Question: Which assumption removes the medium term in the CPA, and what does it cost to drop it?

For a random alloy A_xB_(1−x) with site levels e_A and e_B, I have N(E) = N_medium(E; Σ) − (1/π) Im⟨ln[1 − (e_i − Σ)F]⟩. When my notes differentiate this with respect to x, they discard everything from the medium. What allows that? If I insert the virtual-crystal medium Σ = ē = x e_A + (1−x) e_B instead, how far does the mixing energy of a semi-elliptic d band move from its CPA value as the filling changes?

Answer:

The assumption is that the medium solves the CPA condition. Dropping it shifts the mixing energy at second order in the medium error.

**Where it enters**

Let the band have half-width 2w, so that F = 1/(E − Σ − w²F), with E just above the real axis. N counts states per site and orbital. The medium contributes −ln F + ½w²F² to the logarithm, and 1 − (e_i − Σ)F = F(E − e_i − w²F). Hence

N = 1 − (1/π) Im J, J = ½w²F² + ⟨ln(E − e_i − w²F)⟩.

At fixed E, e_A, e_B and w,

dJ/dx = ln(E − e_A − w²F) − ln(E − e_B − w²F) + (∂J/∂F)(dF/dx),
∂J/∂F = w²[F − ⟨1/(E − e_i − w²F)⟩].

The CPA condition makes the last bracket zero, which removes the medium term.

**First correction**

The virtual-crystal medium has F₀ = 1/(E − ē − w²F₀). Let v = ⟨(e_i − ē)²⟩. Expanding the CPA condition about F₀ gives, to leading order in v,

F₀ − F = −vF₀³/(1 − w²F₀²).

Since ∂J/∂F = 0 at the CPA solution, the error in J starts with the second derivative, w²(1 − w²F₀²) to leading order:

J(F₀) − J(F) = ½w²v²F₀⁶/(1 − w²F₀²).

At zero temperature the grand potential is Ω = −∫N dE up to μ. Because ∂Ω/∂μ = −n, its leading shift at fixed μ is also the energy shift at fixed filling n. With μ = ē + 2w cos θ inside the band, wF₀ = exp(−iθ) at μ, and integration gives, per orbital,

δE = v² sin 5θ/(10πw³).

**Size in the d band**

Take ten equivalent spin-orbitals per atom, and give both pure metals the same w and the same filling as the alloy. The plain virtual-crystal energy is then the average of the pure-metal energies, so the mixing energy comes from ⟨ln[1 − (e_i − ē)F₀]⟩ ≈ −½vF₀². Per orbital, to leading order,

E_mix = −2v sin³θ/(3πw).

For a model alloy with x = 1/2, assumed w = 1.5 eV and assumed |e_A − e_B| = 1.2 eV:

- Half filling (θ = π/2): E_mix = −509 meV per atom and δE = 12.2 meV per atom. The wrong medium weakens the mixing energy by 2.4%. Integrating J(F₀) − J(F) without expansion gives δE = 11.1 meV.
- 6.94 electrons per atom (θ = 2π/5): the leading δE vanishes.
- 8.51 electrons per atom (θ = 3π/10): E_mix = −270 meV and δE = −12.2 meV, so the wrong medium now strengthens the mixing energy.

The filling runs from 1 to 9 electrons per atom in the plot of the leading-order δE, with x = 1/2, w = 1.5 eV and |e_A − e_B| = 1.2 eV held fixed. The shift is positive around half filling, changes sign at 3.06 and 6.94 electrons per atom, and is most negative at 1.49 and 8.51.

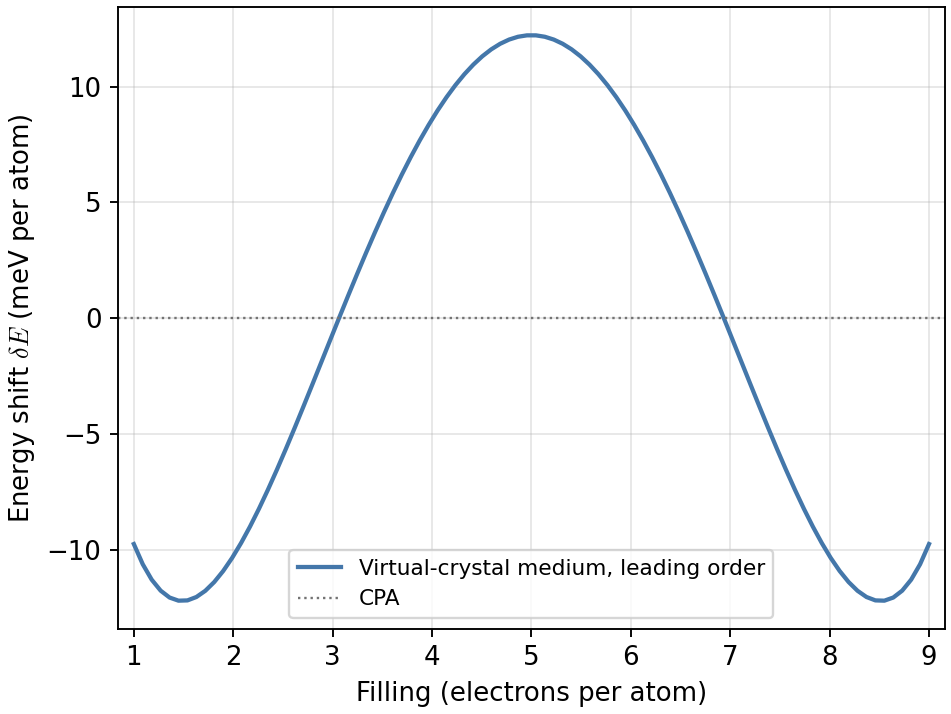

The medium error F₀ − F is of order v, but the energy error is of order v². The discarded term in dJ/dx has no such protection: ∂J/∂F at F₀ is −w²vF₀³, which is first order in the medium error.